\section*{Two-oscillator model of a non-monotonic band gap: solution key}

\subsection*{Question}

The gap of a zinc-blende crystal such as CuCl is modelled with two independent harmonic modes. Mode 1 stands for acoustic vibrations and is assumed to move the Cu sublattice alone. Mode 2 stands for optical vibrations and is assumed to move the Cl sublattice alone. The premises are as follows.

\begin{enumerate}
\item Mode $i$ has displacement $u_i$, mass $M_i$, force constant $K_i$ and angular frequency $\Omega_i=\sqrt{K_i/M_i}$. It is in thermal equilibrium at temperature $T>0$.
\item For given displacements the gap is $E_0+\sum_i\left(g_iu_i+\tfrac12D_iu_i^2\right)$, and the gap at temperature $T$ is the thermal average of this expression.
\item $E_0$, $g_i$, $D_i$ and $K_i$ depend neither on temperature nor on mass.
\item $D_1>0$ and $D_2<0$. The mode temperatures $\Theta_i=\hbar\Omega_i/k_B$ obey $\Theta_1<\Theta_2$.
\end{enumerate}

(a) Derive the gap as a function of temperature. (b) Find the condition for an extremum. (c) Decide when an extremum exists, how many there are and of which kind. (d) Describe the gap and its slope when there is none. (e) Find the isotope shifts. (f) Evaluate the model for CuCl.

\subsection*{Solution to (a): the gap law}

The eigenstates of a harmonic oscillator have definite parity, so $\langle u_i\rangle=0$ and the linear terms drop out. By the virial theorem, the mean potential energy in the state with quantum number $N$ is half of the total energy:
\begin{equation}
\tfrac12M_i\Omega_i^2\langle u_i^2\rangle_N=\tfrac12\hbar\Omega_i\left(N+\tfrac12\right)
\quad\Longrightarrow\quad
\langle u_i^2\rangle_N=\frac{\hbar}{M_i\Omega_i}\left(N+\tfrac12\right).
\label{eq:usq}
\end{equation}
The thermal average replaces $N$ by its mean $n_i$. With the Boltzmann factor $q=e^{-\Theta_i/T}<1$, the geometric series and its derivative give
\begin{equation}
n_i=\frac{\sum_{N=0}^{\infty}Nq^N}{\sum_{N=0}^{\infty}q^N}
=\frac{q/(1-q)^2}{1/(1-q)}=\frac{1}{e^{\Theta_i/T}-1}.
\label{eq:bose}
\end{equation}
Inserting the averaged form of \eqref{eq:usq} into $\tfrac12D_i\langle u_i^2\rangle$ yields
\begin{equation}
E_g(T)=E_0+A_1(2n_1+1)+A_2(2n_2+1),\qquad
A_i=\frac{\hbar D_i}{4M_i\Omega_i}.
\label{eq:gap}
\end{equation}
The signs of $D_i$ carry over, so $A_1>0$ and $A_2<0$. Write $B=|A_2|=-A_2$ and $x_i=\Theta_i/(2T)$. Because
\begin{equation}
2n_i+1=\frac{e^{2x_i}+1}{e^{2x_i}-1}=\coth x_i ,
\end{equation}
the gap law takes the compact form
\begin{equation}
E_g(T)=E_0+A_1\coth x_1-B\coth x_2 .
\label{eq:coth}
\end{equation}
For $T\to0$ both hyperbolic cotangents tend to 1. The zero-temperature gap is therefore $E_g(0)=E_0+A_1-B$, which contains the zero-point contributions of both modes. The shift from this value is
\begin{equation}
\Delta E(T)=E_g(T)-E_g(0)=2A_1n_1-2Bn_2 .
\label{eq:shift}
\end{equation}

\subsection*{Solution to (b): the extremum condition}

The derivative of $\coth x$ is $-1/\sinh^2x$, and $dx_i/dT=-\Theta_i/(2T^2)$. The two minus signs cancel, so the slope $S=dE_g/dT$ is
\begin{equation}
S(T)=\frac{1}{2T^2}\left[\frac{A_1\Theta_1}{\sinh^2(\Theta_1/2T)}
-\frac{B\,\Theta_2}{\sinh^2(\Theta_2/2T)}\right].
\label{eq:slope}
\end{equation}
At finite $T>0$ the prefactor is positive. An extremum at $T^*$ therefore requires
\begin{equation}
\boxed{\;\frac{A_1\Theta_1}{\sinh^2(\Theta_1/2T^*)}
=\frac{|A_2|\,\Theta_2}{\sinh^2(\Theta_2/2T^*)}\;}
\label{eq:ext}
\end{equation}
This is a necessary condition. Part (c) shows that the slope changes sign at every solution.

\subsection*{Solution to (c): existence, number and kind}

Define the ratios
\begin{equation}
r=\frac{\Theta_2}{\Theta_1}>1,\qquad
\rho=\frac{B\,\Theta_2}{A_1\Theta_1},\qquad
R(x)=\frac{\sinh^2(rx)}{\sinh^2x}.
\end{equation}
Since $x_2=rx_1$, extracting a positive factor from \eqref{eq:slope} gives
\begin{equation}
S(T)=\frac{A_1\Theta_1}{2T^2\sinh^2x_2}\,\bigl[R(x_1)-\rho\bigr].
\label{eq:factor}
\end{equation}
The sign of the slope is the sign of $R(x_1)-\rho$, so the problem reduces to the behaviour of one function.

\textbf{Monotonicity of $R$.} Logarithmic differentiation gives
\begin{equation}
\frac{R'(x)}{R(x)}=2\left[r\coth(rx)-\coth x\right]
=\frac2x\left[(rx)\coth(rx)-x\coth x\right].
\end{equation}
The function $x\coth x$ increases strictly for $x>0$, because
\begin{equation}
\frac{d}{dx}\left(x\coth x\right)=\coth x-\frac{x}{\sinh^2x}
=\frac{\sinh 2x-2x}{2\sinh^2x}>0 ,
\label{eq:xcoth}
\end{equation}
where $\sinh y>y$ for $y>0$ was used. As $rx>x$, the bracket in the preceding equation is positive and $R$ increases strictly.

\textbf{Limits of $R$.} For $x\to0$, $\sinh(rx)/\sinh x\to r$, so $R\to r^2$. For $x\to\infty$, $R$ grows as $e^{2(r-1)x}$ without bound. Hence $R$ takes each value above $r^2$ once, and it takes no other value for $x>0$.

\textbf{Conclusion.} If $\rho>r^2$, there is one solution $x^*$ of $R(x^*)=\rho$, and $T^*=\Theta_1/(2x^*)$. Below $T^*$ the variable $x_1$ exceeds $x^*$, so $R>\rho$ and the gap rises. Above $T^*$ the inequality is reversed and the gap falls. The extremum is thus a maximum, and it is unique. If $\rho\le r^2$, the bracket in \eqref{eq:factor} is positive at every finite temperature and there is no extremum. Multiplying $\rho>r^2$ by $A_1\Theta_1/\Theta_2^2$ turns the criterion into
\begin{equation}
\boxed{\;\text{a maximum exists if and only if}\quad
\frac{A_1}{\Theta_1}<\frac{|A_2|}{\Theta_2}\;}
\label{eq:crit}
\end{equation}

\textbf{A lower bound on $T^*$.} Writing the hyperbolic sines as exponentials gives
\begin{equation}
R(x)=e^{2(r-1)x}\left(\frac{1-e^{-2rx}}{1-e^{-2x}}\right)^2>e^{2(r-1)x}.
\end{equation}
At $x=x^*$ the left side is $\rho$, and the exponent on the right is $(\Theta_2-\Theta_1)/T^*$. When the maximum exists, $\rho>r^2>1$, so the logarithm of $\rho$ is positive and
\begin{equation}
T^*>\frac{\Theta_2-\Theta_1}{\ln\rho}.
\label{eq:bound}
\end{equation}

\textbf{Sign of the shift.} For small $x$, $\coth x=1/x+x/3+O(x^3)$. At high temperature \eqref{eq:coth} becomes
\begin{equation}
E_g(T)=E_0+2T\left(\frac{A_1}{\Theta_1}-\frac{B}{\Theta_2}\right)
+\frac{A_1\Theta_1-B\,\Theta_2}{6T}+O(T^{-3}).
\label{eq:highT}
\end{equation}
When the maximum exists, the coefficient of $T$ is negative. The gap then rises from $E_g(0)$ to its maximum, after which it falls without bound in the model. The shift $\Delta E$ is therefore positive up to one temperature $T_0>T^*$ and negative beyond it. By \eqref{eq:shift}, $T_0$ satisfies
\begin{equation}
\frac{A_1}{e^{\Theta_1/T_0}-1}=\frac{B}{e^{\Theta_2/T_0}-1}.
\label{eq:zero}
\end{equation}

\subsection*{Solution to (d): the gap without an extremum}

Now let $A_1/\Theta_1\ge B/\Theta_2$. Part (c) gives $S>0$ at every $T>0$, so the gap rises throughout and $\Delta E>0$. The shape of the rise follows from the second derivative.

Using $\Theta_i/(2T^2)=2x_i^2/\Theta_i$, the slope can be written as
\begin{equation}
S=2\left[\frac{A_1}{\Theta_1}f(x_1)-\frac{B}{\Theta_2}f(x_2)\right],\qquad
f(x)=\frac{x^2}{\sinh^2x}.
\label{eq:fform}
\end{equation}
The function $f$ tends to 0 for $x\to\infty$ and to 1 for $x\to0$. Accordingly,
\begin{equation}
S\to0\quad(T\to0),\qquad
S\to2\left(\frac{A_1}{\Theta_1}-\frac{B}{\Theta_2}\right)\ge0\quad(T\to\infty).
\label{eq:slopelimits}
\end{equation}
Since the slope starts from zero and is positive afterwards, it cannot decrease over the whole temperature range. For its derivative, use $dx_i/dT=-x_i/T$ and
\begin{equation}
-x f'(x)=x^2k(x),\qquad
k(x)=\frac{2(x\coth x-1)}{\sinh^2x}
=\frac{2(x\cosh x-\sinh x)}{\sinh^3x}.
\end{equation}
With $x_i^2=\Theta_i^2/(4T^2)$ this leads to
\begin{equation}
\frac{dS}{dT}=\frac{1}{2T^3}\left[A_1\Theta_1k(x_1)-B\,\Theta_2k(x_2)\right].
\label{eq:second}
\end{equation}

\textbf{The function $k$ is positive and decreases.} Equation \eqref{eq:xcoth} and the limit $x\coth x\to1$ at $x\to0$ show that $k>0$. Differentiation and the double-argument formulas, with $y=2x$, give
\begin{equation}
k'(x)=-\frac{2y+y\cosh y-3\sinh y}{\sinh^4x}.
\label{eq:kprime}
\end{equation}
The power series of the numerator is
\begin{equation}
2y+y\cosh y-3\sinh y=\sum_{m=2}^{\infty}\frac{2m-2}{(2m+1)!}\,y^{2m+1}>0 ,
\end{equation}
because the terms in $y$ and $y^3$ cancel and the later coefficients are positive. Hence $k'<0$. The series of $\sinh x$ and $\cosh x$ also give $k\to2/3$ for $x\to0$.

Two cases remain.

\textbf{Case 1: $A_1\Theta_1\ge B\,\Theta_2$.} Since $x_1<x_2$, $k(x_1)>k(x_2)$, and the bracket in \eqref{eq:second} is positive. The gap rises with increasing slope at every temperature. This case satisfies the premise of part (d), because
\begin{equation}
\frac{A_1}{\Theta_1}\ge\frac{B\,\Theta_2}{\Theta_1^2}>\frac{B}{\Theta_2}.
\end{equation}

\textbf{Case 2: $A_1\Theta_1<B\,\Theta_2$.} For $T\to\infty$ both arguments of $k$ tend to zero, so
\begin{equation}
2T^3\frac{dS}{dT}\to\tfrac23\left(A_1\Theta_1-B\,\Theta_2\right)<0 .
\end{equation}
The slope therefore decreases at sufficiently high temperature. As it starts from zero and is positive at $T>0$, it first has to grow and reaches a maximum at a finite temperature. The gap keeps rising, and at high temperature it does so with decreasing slope.

\textbf{Borderline.} If $A_1/\Theta_1=B/\Theta_2$, then $A_1\Theta_1<B\,\Theta_2$ because $\Theta_1<\Theta_2$, so this belongs to case 2. The linear term in \eqref{eq:highT} vanishes, and the gap approaches $E_0$ from below. Its total rise from zero temperature is $B-A_1$.

\subsection*{Solution to (e): isotope shifts}

With $\Omega_i=\sqrt{K_i/M_i}$, the amplitude in \eqref{eq:gap} is $A_i=\hbar D_i/(4\sqrt{K_iM_i})$. At fixed $K_i$ and $D_i$, both $A_i$ and $x_i$ are proportional to $M_i^{-1/2}$, so
\begin{equation}
\frac{dA_i}{dM_i}=-\frac{A_i}{2M_i},\qquad
\frac{dx_i}{dM_i}=-\frac{x_i}{2M_i}.
\end{equation}
The product rule applied to $A_i\coth x_i$ gives
\begin{equation}
\frac{\partial E_g}{\partial M_i}=-\frac{A_i}{2M_i}
\left[\coth x_i-\frac{x_i}{\sinh^2x_i}\right].
\label{eq:iso}
\end{equation}
By \eqref{eq:xcoth} the bracket is positive. A heavier Cu mass lowers the gap because $A_1>0$, whereas a heavier Cl mass raises it because $A_2<0$. The isotope shifts are opposite at every finite temperature. For $T\to0$ the bracket tends to 1, which gives
\begin{equation}
\left.\frac{\partial E_g}{\partial M_1}\right|_{T\to0}=-\frac{A_1}{2M_1},\qquad
\left.\frac{\partial E_g}{\partial M_2}\right|_{T\to0}=+\frac{B}{2M_2}.
\label{eq:isozero}
\end{equation}
For $T\to\infty$ the bracket behaves as $2x_i/3$ and both shifts vanish. This agrees with the linear term of \eqref{eq:highT}, in which the ratio $A_i/\Theta_i$ does not depend on mass.

\subsection*{Solution to (f): numerical illustration for CuCl}

The compiled gap of CuCl is 3.39~eV at 2~K (arXiv:1206.3780). The mode parameters are assumed: $\Theta_1=100$~K, $\Theta_2=300$~K, $A_1=10$~meV and $B=|A_2|=40$~meV. The masses are $M_1=63.55$~amu for Cu and $M_2=35.45$~amu for Cl. The results below belong to this model.

\textbf{Reference energy.} Solving \eqref{eq:coth} at the reference temperature gives $E_0=3.42$~eV.

\textbf{Criterion.} The two sides of \eqref{eq:crit} are
\begin{equation}
\frac{A_1}{\Theta_1}=0.100\ \mathrm{meV/K},\qquad
\frac{B}{\Theta_2}=0.133\ \mathrm{meV/K}.
\end{equation}
The first is smaller, so the gap has a maximum.

\textbf{Position of the maximum.} Here $r=3$ and $\rho=12.0$. The identity $\sinh3x=3\sinh x+4\sinh^3x$ turns $R(x^*)=\rho$ into
\begin{equation}
\left(3+4\sinh^2x^*\right)^2=\rho
\quad\Longrightarrow\quad
\sinh^2x^*=\frac{\sqrt{\rho}-3}{4}.
\end{equation}
This gives $x^*=0.334$ and
\begin{equation}
T^*=\frac{\Theta_1}{2x^*}=150\ \mathrm{K}.
\end{equation}
The bound \eqref{eq:bound} is 80.5~K, which lies below $T^*$ as required. Inserting $T^*$ into either side of \eqref{eq:ext} gives 8.62~eV\,K.

\textbf{Height of the maximum.} Equation \eqref{eq:shift} gives $\Delta E(T^*)=8.58$~meV.

\textbf{Return to the zero-temperature gap.} Set $z=e^{\Theta_1/T_0}>1$. With $r=3$, equation \eqref{eq:zero} becomes
\begin{equation}
\frac{z^3-1}{z-1}=z^2+z+1=\frac{B}{A_1}
\quad\Longrightarrow\quad
z=\frac{-1+\sqrt{4B/A_1-3}}{2}.
\end{equation}
Therefore $T_0=\Theta_1/\ln z=378$~K. The shift is positive between zero temperature and $T_0$, and negative above. The limiting slope at high temperature is $-0.0667$~meV/K.

Temperature $T$ is varied in the plot of the shift $\Delta E$ from \eqref{eq:shift}, drawn for three values of $B$ with $\Theta_1=100$~K, $\Theta_2=300$~K and $A_1=10$~meV held fixed. For $B=40$~meV the shift peaks at $T^*$ and changes sign at $T_0$, both marked for this curve. At the borderline value $B=30$~meV the maximum is gone and the curve flattens, while for $B=25$~meV the gap keeps rising.

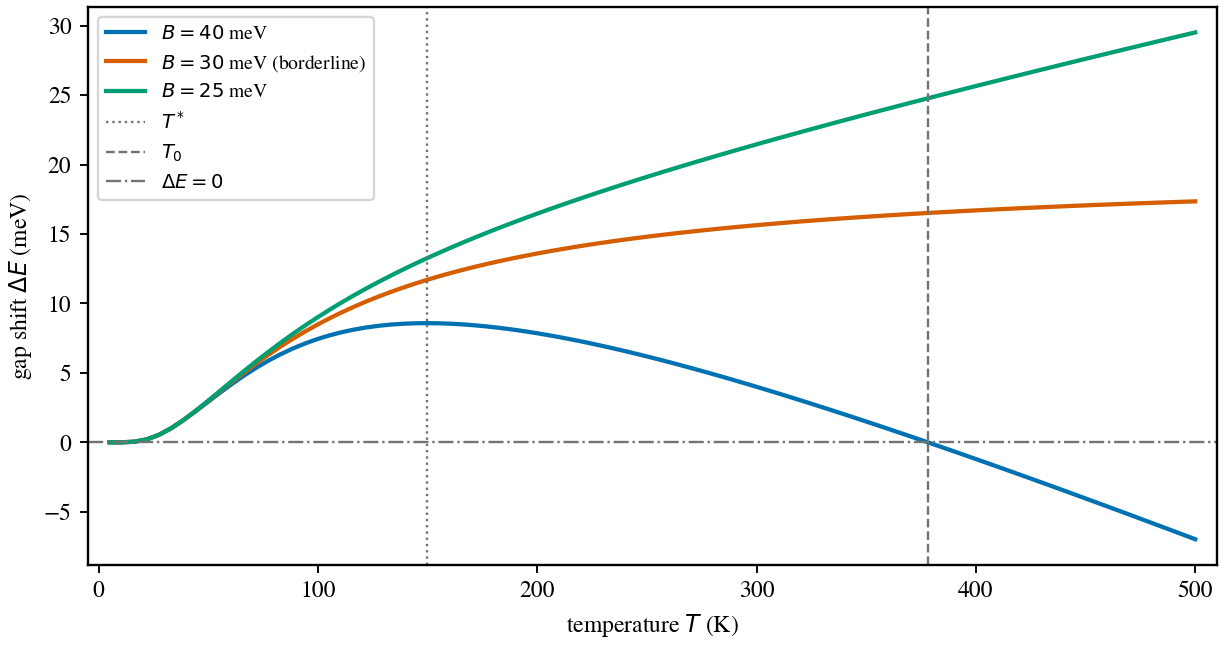

\textbf{Isotope shifts.} From \eqref{eq:isozero}, the low-temperature derivatives are $-0.0787$~meV/amu for Cu and $+0.564$~meV/amu for Cl. Their opposite signs reflect the opposite signs of $A_1$ and $A_2$.